\section*{How fast does a solver converge without mobility derivatives?}

A uniform n-type semiconductor resistor carries a prescribed current density. Its electron density $n$ is uniform, so there is no diffusion current. Let $E$, $J$ and $v$ be the magnitudes of field, current density and drift velocity, and let $q$ be the elementary charge. The model is
\begin{equation}
J = q n\,\mu(E)\,E, \qquad \mu(E)=\frac{\mu_0}{1+E/E_c}, \qquad v=\mu(E)\,E .
\label{model}
\end{equation}
For large $E$ the velocity tends to $v_{\rm sat}=\mu_0E_c$.

The starting case has a solution field of 1 kV/cm and an electron density of 10¹⁶ cm$^{-3}$. The low-field mobility is assumed to be 1000 cm$^2$/(V\,s) and the critical field is assumed to be 10 kV/cm. Then $v_{\rm sat}$ is 100 km/s, and the current density that produces the stated field is 14.6 A/mm$^2$. All numbers below belong to this model.

\textbf{The question.} The solver finds $E$ from $J$, but its Jacobian omits $d\mu/dE$. If one condition is changed, does convergence become faster or slower, and by how much?

\subsection*{Step 1: find the factor}

Write the residual as $R(E)=qn\mu(E)E-J$. Its full derivative is $qn(\mu+E\,d\mu/dE)$. Without the second term, the Newton update becomes
\begin{equation}
E_{k+1}=E_k-\frac{R(E_k)}{qn\mu(E_k)}=\frac{J}{qn\mu(E_k)} .
\end{equation}
This is the iteration with lagged mobility: each new field uses the mobility of the previous one.

\emph{Pause and predict.} Insert the mobility law. Is the new field a linear or a curved function of the old one?

It is linear, because $1/\mu$ is linear in $E$. With $j=J/(qnv_{\rm sat})$,
\begin{equation}
E_{k+1}=j\,(E_c+E_k), \qquad E_*=\frac{j}{1-j}\,E_c \quad (0<j<1),
\label{map}
\end{equation}
where $E_*$ is the solution. Subtracting $E_*=j(E_c+E_*)$ gives
\begin{equation}
E_{k+1}-E_*=j\,(E_k-E_*), \qquad
j=\frac{J}{qnv_{\rm sat}}=\frac{v(E_*)}{v_{\rm sat}}=\frac{E_*}{E_*+E_c}.
\label{factor}
\end{equation}
The error shrinks by the same factor $j$ at every step, from any starting field.

Start from $E_0=0$. The relative error $\varepsilon_k=(E_*-E_k)/E_*$ is then $j^k$. The smallest whole number of steps that brings it to a tolerance $\tau$ or below is
\begin{equation}
N=\left\lceil \frac{\ln\tau}{\ln j}\right\rceil .
\label{count}
\end{equation}
For the starting case $j$ is 0.0909. With $\tau$ equal to 10⁻⁶, the solver needs 6 steps.

\subsection*{Step 2: raise the current fivefold}

\emph{Pause and predict.} Keep $n$, $\mu_0$ and $E_c$. What happens to the factor? Does the field also rise fivefold?

\textbf{Reasoning.} The factor is proportional to $J$, so it rises fivefold and convergence slows. The field must rise by more than five times, since the mobility falls as the field grows.

\textbf{Calculation.} The factor becomes 0.455, the field becomes 8.33 kV/cm, and the count becomes 18 steps.

\subsection*{Step 3: halve the electron density}

\emph{Pause and predict.} Return to the starting case and keep its current. Do fewer electrons make the problem easier for the solver?

\textbf{Reasoning.} Half as many electrons must move twice as fast to carry the same current. Since $v_{\rm sat}$ is unchanged, $v/v_{\rm sat}$ doubles. Convergence slows.

\textbf{Calculation.} The factor becomes 0.182, the field 2.22 kV/cm, and the count 9 steps.

\subsection*{Step 4: halve the low-field mobility}

\emph{Pause and predict.} Return to the starting case again. Halve $\mu_0$ at the same current and the same $v_{\rm sat}$. The field must increase. Does convergence slow as well?

\textbf{Reasoning.} It does not. Current and density fix the velocity, and $v_{\rm sat}$ is held, so their ratio stays the same. Holding $v_{\rm sat}=\mu_0E_c$ while halving $\mu_0$ doubles $E_c$. By \eqref{map}, $E_*$ doubles with it.

\textbf{Calculation.} The field becomes 2 kV/cm, while the factor remains 0.0909 and the count remains 6 steps.

What is held fixed decides the answer. If $E_c$ is held instead, $v_{\rm sat}$ halves and the factor doubles, with the same factor, field and count as in Step 3.

\subsection*{Step 5: approach saturation}

\emph{Pause and predict.} Raise the current to ten times its starting value, with all else as at the start. Compared with Step 2 the factor doubles. Does the number of steps double too?

\textbf{Reasoning.} The count depends on $\ln j$, which vanishes at $j=1$. Since $-\ln j/(1-j)\to1$ in this limit, the ratio inside \eqref{count} approaches
\begin{equation}
\frac{\ln(1/\tau)}{1-j}=\left(1+\frac{E_*}{E_c}\right)\ln\frac1\tau .
\end{equation}
What matters is the remaining distance $1-j$. Between Step 2 and this step it shrinks from 0.545 to 0.0909, so the count should grow by much more than a factor of two.

\textbf{Calculation.} The factor is 0.909, the field is 100 kV/cm, and the count is 145 steps. That is 8.06 times the count in Step 2.

\emph{One more prediction.} What happens at eleven times the starting current?

Now $j=1$, and \eqref{map} gives $E_{k+1}=E_k+E_c$. From $E_0=0$ the iterates are $E_k=kE_c$ and grow without bound. The equation itself has no solution, because $v(E)<v_{\rm sat}$ at every finite field.

\subsection*{Step 6: restore the missing derivative}

\emph{Pause and predict.} Keep $0<j<1$ and put $d\mu/dE$ back into the Jacobian. Does the linear factor shrink, or does it disappear?

\textbf{Reasoning.} With the full derivative, Newton's method removes the part of the error that is linear in the previous error. A quadratic part remains.

\textbf{Calculation.} Let $x=E/E_c$ and $x_*=E_*/E_c$. The scaled residual is $x/(1+x)-j$, with derivative $1/(1+x)^2$. The full Newton step is
\begin{equation}
x_{k+1}=j(1+x_k)^2-x_k^2 .
\end{equation}
Set $x_k=x_*+e_k$ and use $j(1+x_*)=x_*$. The constant and linear terms cancel, leaving
\begin{equation}
e_{k+1}=-(1-j)\,e_k^2, \qquad \varepsilon_{k+1}=j\,\varepsilon_k^2 .
\end{equation}
From $E_0=0$, where $\varepsilon_0=1$, this gives
\begin{equation}
\varepsilon_k=j^{\,2^k-1}.
\end{equation}
Thus $k$ full Newton steps reach the same error as $2^k-1$ steps with lagged mobility. At ten times the starting current, 8 full steps replace 145 lagged ones.

Near saturation the lagged count climbs steeply, while the full Newton count grows only slowly. The figure shows both counts against $j$, starting from $E_0=0$ and with $\tau$ held at 10⁻⁶. The vertical line marks ten times the starting current.

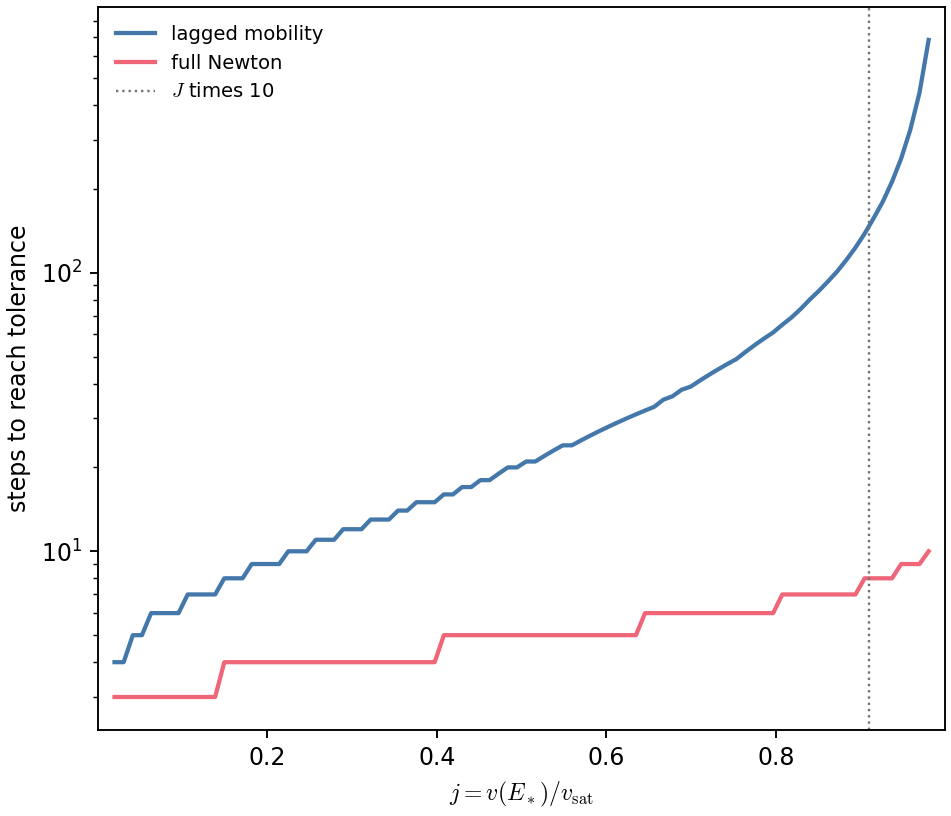

\subsection*{Check your predictions}

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $j$ & $E_*$ (kV/cm) & Lagged steps & Full Newton steps\\
\hline
Starting case & 0.0909 & 1 & 6 & 3\\
$J$ times 5 & 0.455 & 8.33 & 18 & 5\\
$n$ halved & 0.182 & 2.22 & 9 & 4\\
$\mu_0$ halved, $v_{\rm sat}$ held & 0.0909 & 2 & 6 & 3\\
$J$ times 10 & 0.909 & 100 & 145 & 8\\
\hline
\end{tabular}
\end{center}

To predict the response of the lagged solver, ask how the change affects $v/v_{\rm sat}$. A larger ratio means slower convergence, and an unchanged ratio means an unchanged rate, even when the field changes.